\section*{Slowest interstitial decay in a film on buried oxide: limits and scaling}

\subsection*{1. Model and root condition}

I treat excess interstitials in a film $0<x<L$, with the free surface at $x=0$ (index 1) and the buried oxide at $x=L$ (index 2). $C(x,t)$ is the concentration above its equilibrium value. My premises are a constant, uniform diffusivity $D_I\equiv D$, no reactions inside the film, and linear sinks with velocities $k_j\ge 0$, at least one of them positive:
\begin{equation}
\partial_t C = D\,\partial_x^2 C,\qquad
D\,\partial_x C|_{0}=k_1C(0,t),\qquad -D\,\partial_x C|_{L}=k_2C(L,t).
\end{equation}
With $h_j=k_j/D$ I look for modes $C=u(x)e^{-D\lambda t}$. Multiplying $u''=-\lambda u$ by $u$ and integrating by parts gives
\begin{equation}
\lambda\int_0^L u^2\,dx=\int_0^L u'^2\,dx+h_1u(0)^2+h_2u(L)^2>0,
\end{equation}
so I may write $\lambda=q^2$ with $q>0$. The surface condition is met by
\begin{equation}
u=\cos(qx-\varphi_1),\qquad \varphi_j=\arctan(h_j/q)\in[0,\pi/2).
\end{equation}
The oxide condition becomes $q\tan(qL-\varphi_1)=h_2$, hence
\begin{equation}
qL=\varphi_1+\varphi_2+m\pi ,\qquad m=0,1,2,\dots
\end{equation}
Negative $m$ would need $qL<0$, because $\varphi_1+\varphi_2<\pi$. The difference $qL-\varphi_1-\varphi_2$ rises strictly with $q$, from a negative value to infinity, so each $m$ has one root and $m=0$ has the smallest.

Expanding $\sin(qL-\varphi_1-\varphi_2)=0$ and multiplying by $q^2/(\cos\varphi_1\cos\varphi_2)$ gives the form without phases:
\begin{equation}
(q^2-h_1h_2)\sin(qL)=q(h_1+h_2)\cos(qL),\qquad \tau=\frac{1}{Dq^2},
\end{equation}
where $q$ is the smallest positive root. In that mode the phase $qx-\varphi_1$ runs from $-\varphi_1$ to $\varphi_2$, so $u>0$ throughout the film. By the Sturm--Liouville expansion theorem, any non-negative initial excess that is not zero everywhere therefore contains this mode, and $\tau$ is its final decay time.

\subsection*{2. Dimensional analysis}

The five quantities $\tau,D,L,k_1,k_2$ involve length and time, which leaves three dimensionless groups. I choose
\begin{equation}
\frac{D\tau}{L^2}=\frac{1}{z^2},\qquad B_j=\frac{k_jL}{D},\qquad z=qL,
\end{equation}
and the $m=0$ condition reads
\begin{equation}
z=\arctan\frac{B_1}{z}+\arctan\frac{B_2}{z}.
\end{equation}
The right side grows with each $B_j$ and falls with $z$, so $z$ grows with each $B_j$: strengthening either sink shortens $\tau$. The condition is symmetric under exchange of the sinks.

Two bounds follow at once. Each arctangent is below $\pi/2$, so $z<\pi$. Also $\arctan y<y$ for $y>0$, so $z^2<B_1+B_2$. Thus
\begin{equation}
\tau>\frac{L^2}{\pi^2D},\qquad \tau>\frac{L}{k_1+k_2}.
\end{equation}
The first is a transport time, the second an interface time.

\subsection*{3. Reflecting surface, absorbing oxide}

Now I set $k_1=0$ and write $B=B_2$. The condition reduces to
\begin{equation}
z\tan z=B,\qquad 0<z<\pi/2 .
\end{equation}
Since $1/B=\cot z/z$, I can split the decay time without approximation:
\begin{equation}
\tau=\frac{L}{k_2}+g(z)\frac{L^2}{D},\qquad
g(z)=\frac{1-z\cot z}{z^2}=\sum_{n=1}^{\infty}\frac{2}{n^2\pi^2-z^2}.
\end{equation}
The sum is the partial-fraction expansion of the cotangent. Every term rises with $z$, so $g$ climbs from $g(0)=1/3$ to $g(\pi/2)=4/\pi^2$. This brackets the time for every finite positive $k_2$:
\begin{equation}
\frac{L}{k_2}+\frac{L^2}{3D}<\tau<\frac{L}{k_2}+\frac{4L^2}{\pi^2D}.
\end{equation}

\textbf{Small $B$} (small $L$, small $k_2$ or large $D$, the others held fixed). Expanding the sum gives $g=1/3+z^2/45+\dots$, and $z^2\to B$, so
\begin{equation}
\tau=\frac{L}{k_2}+\frac{L^2}{3D}+\frac{k_2L^3}{45D^2}+\dots
\end{equation}
The leading time is linear in $L$ and independent of $D$.

\textbf{Large $B$} (large $L$, large $k_2$ or small $D$). I rewrite the condition as $\pi/2-z=\arctan(z/B)$. To first order the arctangent is $z/B$, which gives $z\simeq(\pi/2)/(1+1/B)$ and
\begin{equation}
\tau\simeq\frac{4}{\pi^2D}\left(L+\frac{D}{k_2}\right)^2 .
\end{equation}
The imperfect oxide acts as a perfect one moved outward by $D/k_2$. The leading correction to $4L^2/(\pi^2D)$ is $8L/(\pi^2k_2)$. Because $\arctan(z/B)<z/B$, the shifted-film formula is also an upper bound on $\tau$. Comparing it with the upper end of the bracket, I find it the tighter of the two when $B>4/(\pi^2-8)=$ 2.14.

\subsection*{4. Where the crossover lies}

The leading times $L/k_2$ and $4L^2/(\pi^2D)$ are equal at $B=\pi^2/4$, that is, at
\begin{equation}
L_c=\frac{\pi^2D}{4k_2}.
\end{equation}
A second definition uses the local power of $L$. Differentiating $z\tan z=B$ gives
\begin{equation}
\frac{d\ln z}{d\ln B}=\frac{\sin 2z}{2z+\sin 2z},
\end{equation}
and $\tau=L^2/(Dz^2)$ then yields
\begin{equation}
\alpha\equiv\frac{\partial\ln\tau}{\partial\ln L}=\frac{2}{1+r},\qquad r=\frac{\sin 2z}{2z},
\end{equation}
\begin{equation}
\frac{\partial\ln\tau}{\partial\ln D}=1-\alpha,\qquad
\frac{\partial\ln\tau}{\partial\ln k_2}=\alpha-2 .
\end{equation}
As $B$ grows from zero to infinity, $r$ falls from 1 to 0 and $\alpha$ rises from 1 to 2. The halfway power $\alpha=3/2$ needs $r=1/3$, which occurs at $B=$ 2.476. The crossing of the asymptotes sits at $B=$ 2.467. The two definitions agree within one percent.

\subsection*{5. How reflecting must the surface be?}

\textbf{Small $k_1$, fixed $k_2>0$.} Let $z_0$ solve the reflecting problem. Expanding the phase condition to first order in $B_1$ gives
\begin{equation}
z^2\simeq z_0^2+2B_1\frac{z_0^2+B_2^2}{z_0^2+B_2^2+B_2}.
\end{equation}
Inserting $B_2=z_0\tan z_0$ turns the factor multiplying $B_1$ into the same $\alpha$ as above, now taken at $z_0$. Therefore
\begin{equation}
\frac1\tau\simeq\frac1{\tau_0}+\alpha\frac{k_1}{L}.
\end{equation}
The leak adds $k_1/L$ to the rate for a weak oxide and $2k_1/L$ for a strong one: in the second case the mode is concentrated towards the surface. The linear term equals the original rate at
\begin{equation}
k_1^{*}=\frac{L}{\alpha\tau_0},
\end{equation}
which tends to $k_2$ for a weak oxide and to $\pi^2D/(8L)$ for a strong one. The reflecting limit needs $k_1\ll k_1^{*}$.

\textbf{Large $k_1$, fixed $k_2$.} Here $\arctan(B_1/z)=\pi/2-z/B_1+\dots$. Let $z_\infty$ be the root of $z=\pi/2+\arctan(B_2/z)$, with decay time $\tau_\infty=L^2/(Dz_\infty^2)$. First order in $1/B_1$ gives
\begin{equation}
\tau\simeq\tau_\infty\left(1+\frac{2wD}{k_1L}\right),\qquad
w=\frac{z_\infty^2+B_2^2}{z_\infty^2+B_2^2+B_2}.
\end{equation}
The correction reaches the size of the leading term at $k_1=2wD/L$, which marks the approach to saturation. Exchanging the indices gives the corresponding limits in $k_2$ at fixed $k_1>0$.

\subsection*{6. Two finite sinks}

\textbf{Both weak} ($L\to0$ or $D\to\infty$ at fixed $k_j$, or both $k_j\to0$ in a fixed ratio). Using $\tan z=z(1+z^2/3+\dots)$ in the root condition,
\begin{equation}
(z^2-B_1B_2)\left(1+\frac{z^2}{3}+\dots\right)=B_1+B_2,
\end{equation}
so $z^2=B_1+B_2-(B_1^2-B_1B_2+B_2^2)/3+\dots$ and
\begin{equation}
\tau=\frac{L}{k_1+k_2}+\frac{L^2}{3D}\,\frac{k_1^2-k_1k_2+k_2^2}{(k_1+k_2)^2}+\dots
\end{equation}
The transport term is $L^2/(3D)$ for one sink and $L^2/(12D)$ for two equal ones. The latter is the one-sink result for half the film, as the symmetry plane requires.

\textbf{Both strong} ($L\to\infty$ or $D\to0$ at fixed positive $k_j$, or both $k_j\to\infty$). The phase condition becomes $z\simeq\pi-z/B_1-z/B_2$, and
\begin{equation}
\tau\simeq\frac{1}{\pi^2D}\left(L+\frac{D}{k_1}+\frac{D}{k_2}\right)^2 .
\end{equation}
The leading forms of the two regimes cross at $k_1+k_2=\pi^2D/L$.

\textbf{Very unequal sinks} ($0<k_1\ll k_2$). As $L$ grows there are three stages: $\tau\simeq L/k_2$, then $4L^2/(\pi^2D)$, then $L^2/(\pi^2D)$. The first change is at $L_c$. For the second I take a perfect oxide, $B_2\to\infty$, where $z$ runs from $\pi/2$ to $\pi$ as $B_1$ increases. Its midpoint $z=3\pi/4$ requires $\arctan(B_1/z)=\pi/4$, hence $L=3\pi D/(4k_1)$.

\subsection*{7. Numbers for a model film}

I use a model semiconductor film on buried oxide with an assumed $D=$ 10000 nm$^2$/s and an assumed oxide sink velocity $k_2=$ 200 nm/s. The surface is reflecting, $k_1=0$. All times below belong to this model. The columns ``weak'' and ``strong'' are $L/k_2+L^2/(3D)$ and $4(L+D/k_2)^2/(\pi^2D)$.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$L$ (nm) & $B$ & weak (s) & $\tau$ (s) & strong (s)\\
\hline
10 & 0.200 & 0.0533 & 0.0534 & 0.146\\
100 & 2 & 0.833 & 0.862 & 0.912\\
1000 & 20 & 38.3 & 44.7 & 44.7\\
\hline
\end{tabular}
\end{center}

In each row $\tau$ lies between the two approximations, as the bounds demand. The crossover thickness is $L_c=$ 123 nm, so the middle film lies just below it. For that film $z_0=$ 1.077, and the local law is
\begin{equation}
\tau\propto L^{\alpha}D^{1-\alpha}k_2^{\alpha-2},\qquad \alpha=1.44.
\end{equation}
Doubling $k_2$ from this point shortens $\tau$ to 0.625 s. A perfect oxide would give 0.405 s.

The plot below shows $\tau$ against $L$ for the reflecting surface, with $D=$ 10000 nm$^2$/s and $k_2=$ 200 nm/s held fixed, together with the two leading times. The full result lies above both and bends gradually from the linear to the quadratic law around their crossing at $L_c$.

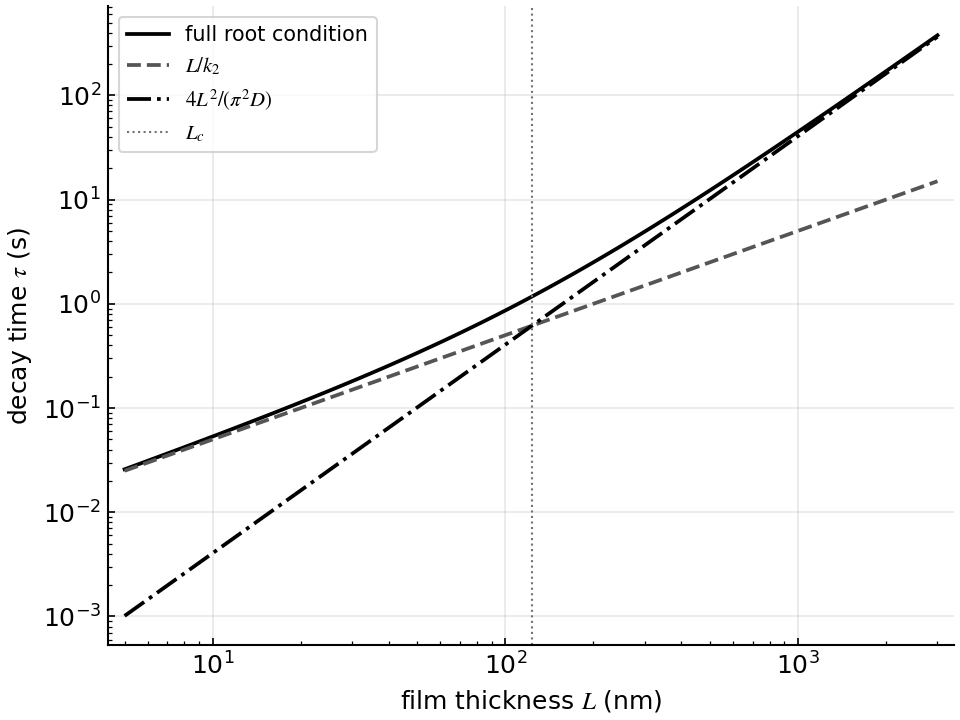

The next mode has $m=1$ and decays with time 0.0753 s. Its amplitude relative to the slowest mode falls with time constant $(1/\tau_2-1/\tau_0)^{-1}=$ 0.0825 s, which sets how quickly the single exponential emerges.

For the surface, the reflecting limit of the middle film requires $k_1$ well below $k_1^{*}=$ 80.5 nm/s. An assumed leak $k_1=$ 10 nm/s changes $\tau$ from 0.862 s to 0.769 s by the full root condition, while the linear rate formula gives 0.767 s. A perfectly absorbing surface would bring the time down to $\tau_\infty=$ 0.191 s. With the assumed leak, the perfect-oxide estimate of the second thickness crossover is 2360 nm.